\section*{Bending of the Weibull plot by cell saturation}

An oxide layer is divided into cells of volume $v$, stacked in columns of $n$ cells. Defects of density $\rho\propto t^{\alpha}$ fall into the cells at random, and the layer breaks down when one column has a defect in each of its cells. With $u=\rho v$, the local slope of the Weibull plot is, as long as a given column is unlikely to be complete,
\begin{equation}
\beta_{\mathrm r}=\alpha n\,\frac{u}{e^{u}-1}.
\label{eq:rare}
\end{equation}
The comments below supply the premises, the steps that lead to this line, and the slope that replaces it when complete columns are no longer rare.

\paragraph{Comment 1. Beside ``cells'' and ``columns'': the premises.}
The layer has thickness $d$ and area $A$. The cells are cubes of edge $a$, so that
\begin{equation}
v=a^{3},\qquad n=\frac{d}{a},\qquad N=\frac{A}{a^{2}},
\label{eq:geometry}
\end{equation}
where $N$ is the number of columns, and $n$ and $N$ are whole numbers. Four premises carry the derivation.

\begin{enumerate}
\item At time $t$ the defects form a spatial Poisson process of uniform density $\rho(t)=\rho_{1}(t/t_{1})^{\alpha}$ with $\alpha>0$. The constants $\rho_1$, $t_1$ and $\alpha$ are the same for every transistor of the population.
\item A defect stays where it was created.
\item A cell is filled once it holds at least one defect. Further defects in it change nothing.
\item Breakdown is the completion of the first vertical column. Paths that step sideways from one column to another are not counted.
\end{enumerate}

Premise 2 links a snapshot to a lifetime. A column that is complete at one time stays complete later. The event ``breakdown has occurred by time $t$'' is therefore the same as the event ``some column is complete at time $t$''. The cumulative failure probability $F(t)$ follows from the defect pattern at the single time $t$, and the order in which the defects arrived is not needed.

\paragraph{Comment 2. Beside ``a defect in each of its cells'': why $p$ is not $u$.}
The number of defects in one cell is Poisson distributed with mean $u=\rho v$. The probability of $k$ defects is $e^{-u}u^{k}/k!$, and the cell is filled for every $k\ge 1$:
\begin{equation}
p=\sum_{k=1}^{\infty}e^{-u}\frac{u^{k}}{k!}=1-e^{-u}.
\label{eq:p}
\end{equation}
The mean count $u$ counts a doubly occupied cell twice, while $p$ counts it once. Hence $p<u$ for $u>0$. The derivative
\begin{equation}
\frac{dp}{du}=e^{-u}=1-p
\label{eq:dp}
\end{equation}
states the saturation directly: an added defect fills a new cell with the probability $1-p$ that the cell it enters was still empty.

\paragraph{Comment 3. Beside ``one column'': from cells to the layer.}
Counts of a Poisson process in disjoint volumes are independent. The $n$ cells of a column are disjoint, so the column is complete with probability
\begin{equation}
q=p^{n}.
\label{eq:q}
\end{equation}
The $N$ columns are disjoint as well, and the layer survives if none of them is complete:
\begin{equation}
1-F=(1-q)^{N}.
\label{eq:F}
\end{equation}
The ordinate of the Weibull plot is $W=\ln[-\ln(1-F)]$ and its abscissa is $\ln t$. Taking two logarithms of (\ref{eq:F}) gives
\begin{equation}
W=\ln N+\ln g,\qquad g=-\ln(1-q).
\label{eq:W}
\end{equation}
The number of columns enters as an additive constant. It shifts the curve vertically and leaves the slope at a given $u$ unchanged.

\paragraph{Comment 4. Beside ``local slope'': differentiate first, approximate afterwards.}
For small $q$ one has $g\approx q$, hence $W\approx\ln N+n\ln p$. Differentiating this line yields (\ref{eq:rare}), but closeness of two functions does not by itself make their derivatives close. The gap is closed by differentiating (\ref{eq:W}) as it stands. The local slope is
\begin{equation}
\beta=\frac{dW}{d\ln t}=\frac{d\ln u}{d\ln t}\,\frac{d\ln g}{d\ln u}=\alpha\,\frac{u}{g}\,\frac{dg}{du},
\label{eq:chain}
\end{equation}
because $u\propto t^{\alpha}$ at fixed $v$. From $g=-\ln(1-q)$ and $q=p^{n}$, with (\ref{eq:dp}),
\begin{equation}
\frac{dg}{du}=\frac{1}{1-q}\,\frac{dq}{du}
=\frac{1}{1-q}\,n\,p^{n-1}e^{-u}
=\frac{q}{1-q}\,\frac{n\,e^{-u}}{1-e^{-u}}
=\frac{q}{1-q}\,\frac{n}{e^{u}-1}.
\label{eq:dg}
\end{equation}
Insertion in (\ref{eq:chain}) separates the slope into two factors:
\begin{equation}
\beta=\alpha n\,\frac{u}{e^{u}-1}\;C(q),\qquad
C(q)=\frac{q}{(1-q)\,[-\ln(1-q)]}.
\label{eq:full}
\end{equation}
The first factor is $\beta_{\mathrm r}$. The second one measures how far the columns are from being rare.

\paragraph{Comment 5. Beside ``unlikely to be complete'': what has to be small.}
Write the logarithm as an integral,
\begin{equation}
-\ln(1-q)=\int_{0}^{q}\frac{ds}{1-s}.
\label{eq:logint}
\end{equation}
For $0<s<q$ the integrand lies between $1$ and $1/(1-q)$. The integral therefore lies between $q$ and $q/(1-q)$, and (\ref{eq:full}) gives
\begin{equation}
1<C(q)<\frac{1}{1-q},\qquad
\beta_{\mathrm r}<\beta<\frac{\beta_{\mathrm r}}{1-q}.
\label{eq:bounds}
\end{equation}
Thus $\beta/\beta_{\mathrm r}\to1$ as $q\to0$, which proves (\ref{eq:rare}) with a bound on its error.

The small quantity is $q$, the completion probability of one given column. It is not $F$, nor the expected number $Nq$ of complete columns. By (\ref{eq:F}), a given failure probability $F$ is reached at
\begin{equation}
q_F=1-(1-F)^{1/N}.
\label{eq:qF}
\end{equation}
At fixed $F$ this falls towards zero as $N$ grows. A layer of many columns can thus be at its median lifetime while each single column is still very unlikely to be complete. With few columns, $q_F$ is larger, and the factor $C$ has to be checked.

\paragraph{Comment 6. Beside ``$u/(e^{u}-1)$'': why the slope falls.}
The reciprocal of the saturation factor is an average of exponentials,
\begin{equation}
\frac{e^{u}-1}{u}=\int_{0}^{1}e^{us}\,ds.
\label{eq:average}
\end{equation}
For $u>0$ the integrand exceeds $1$ and grows with $u$ at every $s>0$. The integral does the same, and it tends to $1$ as $u\to0$. So $u/(e^{u}-1)$ starts at $1$ and decreases steadily. Its expansion begins
\begin{equation}
\frac{u}{e^{u}-1}=\frac{1}{1+u/2+O(u^{2})}=1-\frac{u}{2}+O(u^{2}).
\label{eq:series}
\end{equation}
To first order, the relative loss of slope is half the mean number of defects per cell.

\paragraph{Comment 7. A check at $n=1$.}
For a column of one cell, $q=1-e^{-u}$ and $g=u$. Equation (\ref{eq:F}) becomes $F=1-e^{-Nu}$, a Weibull law of slope $\alpha$ at all times. Equation (\ref{eq:rare}) taken alone would make this straight line bend. The factor $C$ removes the contradiction, since here
\begin{equation}
C=\frac{1-e^{-u}}{e^{-u}\,u}=\frac{e^{u}-1}{u},
\label{eq:none}
\end{equation}
which cancels the saturation factor. A second defect in the cell is wasted on that column, but the logarithm in $W$ compensates the loss.

For $n\ge2$ the compensation is incomplete. By (\ref{eq:bounds}), $C-1$ is smaller than $q/(1-q)$, and $q\le u^{n}$. The correction is thus at most of order $u^{2}$, and the first-order loss $-u/2$ in (\ref{eq:series}) remains. Bending of the Weibull plot in this model requires at least two cells in a column.

\paragraph{Comment 8. How far the slope falls.}
As $u\to\infty$, (\ref{eq:rare}) tends to zero, but then $q\to1$ and its premise is lost. The full slope is found as follows for $n\ge2$. Factorize $1-p^{n}=(1-p)\sum_{k=0}^{n-1}p^{k}$ and use $1-p=e^{-u}$. The derivative $r=dg/du$ from (\ref{eq:dg}) becomes
\begin{equation}
r=\frac{n\,p^{n-1}}{\sum_{k=0}^{n-1}p^{k}}=\frac{n}{\sum_{j=0}^{n-1}p^{-j}}.
\label{eq:r}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\varepsilon=\frac{d\ln r}{d\ln u}=\frac{u}{e^{u}-1}\,m,\qquad
m=\frac{\sum_{j=0}^{n-1}j\,p^{-j}}{\sum_{j=0}^{n-1}p^{-j}},
\label{eq:eps}
\end{equation}
where $d\ln p/d\ln u=u/(e^{u}-1)$ was used. The quantity $m$ is the mean of $j$ under weights proportional to $p^{-j}$. Differentiation gives $dm/d\ln p=-(\overline{j^{2}}-m^{2})$, minus the variance of $j$, which is negative. Since $p$ grows with $u$, $m$ decreases. Both factors of $\varepsilon$ are positive and decreasing, so $\varepsilon$ decreases. It starts at $n-1$, because the term $j=n-1$ dominates both sums as $p\to0$, and it ends at $0$.

Now $d(ur)/du=r(1+\varepsilon)$, and $ur$ vanishes at $u=0$. With $g=\int_0^u r\,du'$, equation (\ref{eq:chain}) turns into
\begin{equation}
\frac{\beta}{\alpha}=\frac{ur}{g}
=\frac{\int_{0}^{u}r\,(1+\varepsilon)\,du'}{\int_{0}^{u}r\,du'}.
\label{eq:mean}
\end{equation}
This is a weighted mean of $1+\varepsilon$ over the interval from $0$ to $u$. The mean of a decreasing function exceeds its value at the upper end, so extending the interval lowers the mean. It starts at $n$. As $u\to\infty$, $r\to1$, the denominator diverges, and the mean tends to the final value $1$ of the integrand. Therefore
\begin{equation}
\alpha<\beta<\alpha n\qquad(n\ge2),
\label{eq:range}
\end{equation}
and the slope falls steadily from $\alpha n$ at early times to $\alpha$ at late times.

\paragraph{Comment 9. Extrapolation along a straight line.}
Let $t_0$ be a time with ordinate $W_0$ and local slope $\beta_0$, and let $t_F<t_0$ be the time at which a smaller failure probability $F$ is reached, with ordinate $W_F$. Since $d\ln t=dW/\beta$,
\begin{equation}
\ln\frac{t_0}{t_F}=\int_{W_F}^{W_0}\frac{dW}{\beta}.
\label{eq:lnint}
\end{equation}
Between the two points $\beta_0<\beta<\alpha n$ by Comment 8, apart from the end point where $\beta=\beta_0$. Hence
\begin{equation}
t_0\,e^{-(W_0-W_F)/\beta_0}<t_F<t_0\,e^{-(W_0-W_F)/(\alpha n)}.
\label{eq:bracket}
\end{equation}
A line with the slope measured at $t_0$ predicts too short a time. A line through the same point with the slope $\alpha n$ predicts too long a time. The time itself follows from inverting (\ref{eq:p}) and (\ref{eq:q}):
\begin{equation}
u_F=-\ln\!\left(1-q_F^{1/n}\right),\qquad
\frac{t_F}{t_0}=\left(\frac{u_F}{u_0}\right)^{1/\alpha}.
\label{eq:uF}
\end{equation}

\paragraph{Comment 10. Numbers for a transistor with few columns.}
Take a model SiO$_2$ gate layer of thickness 5 nm under a gate of 5 nm by 5 nm. The cell edge is assumed to be 1 nm and the exponent of defect growth is assumed to be $\alpha=$ 0.5. The results belong to this model. Equation (\ref{eq:geometry}) gives $n=$ 5 cells per column and $N=$ 25 columns, and the early slope is $\alpha n=$ 2.5.

Equations (\ref{eq:qF}) and (\ref{eq:uF}) give $u$ at three failure probabilities. Equations (\ref{eq:rare}) and (\ref{eq:full}) then give the slopes:

\begin{center}
\begin{tabular}{cccc}
$F$ (\%) & $u$ & $\beta_{\mathrm r}$ & $\beta$ \\
\hline
0.1 & 0.142 & 2.33 & 2.33 \\
50 & 0.667 & 1.76 & 1.78 \\
99 & 1.20 & 1.29 & 1.42
\end{tabular}
\end{center}

At the median, a given column is complete with probability 2.73 \%, and the slope has dropped to 71.3 \% of $\alpha n$. The rare-column formula lies 1.4 \% below the full slope there, and 8.9 \% below it at the highest failure probability in the table.

The mean number $u$ of defects per cell is varied in the plot at fixed $n=$ 5 and $\alpha=$ 0.5, and the vertical line marks the median for $N=$ 25 columns. Both slopes start near $\alpha n$ and are still close together at the median. At larger $u$ they separate: $\beta_{\mathrm r}$ falls towards zero, while $\beta$ levels off towards $\alpha$.

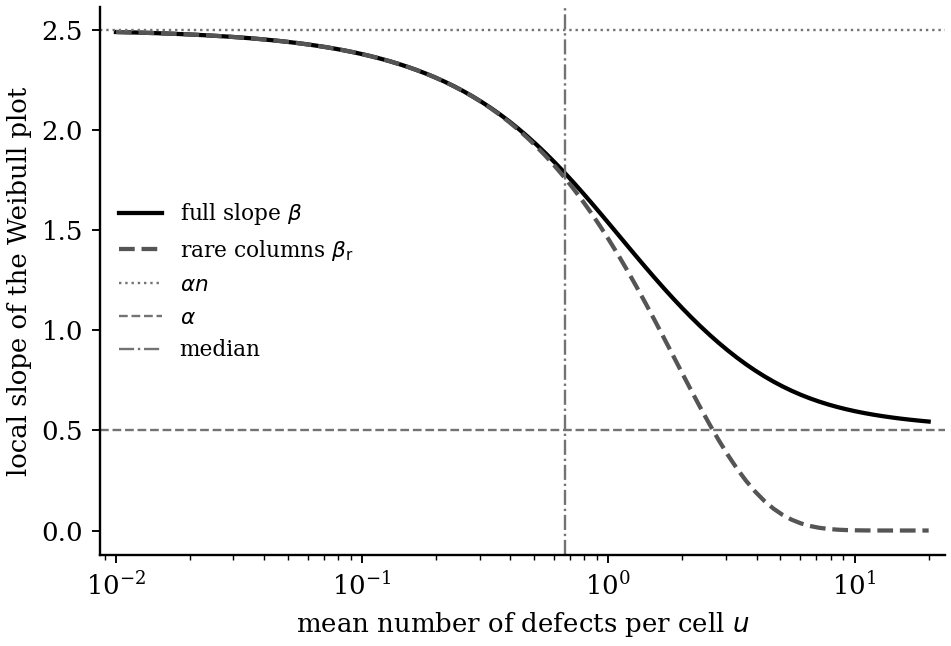

Let $t_0$ be the median lifetime. By (\ref{eq:uF}), the failure probability of 0.1 \% is reached at 4.50 \% of $t_0$. The straight line with the median slope puts this time at 2.55 \% of $t_0$, and the line with slope $\alpha n$ puts it at 7.31 \%, in the order required by (\ref{eq:bracket}). In this model the tangent at the median underestimates the early lifetime by a factor of 1.76.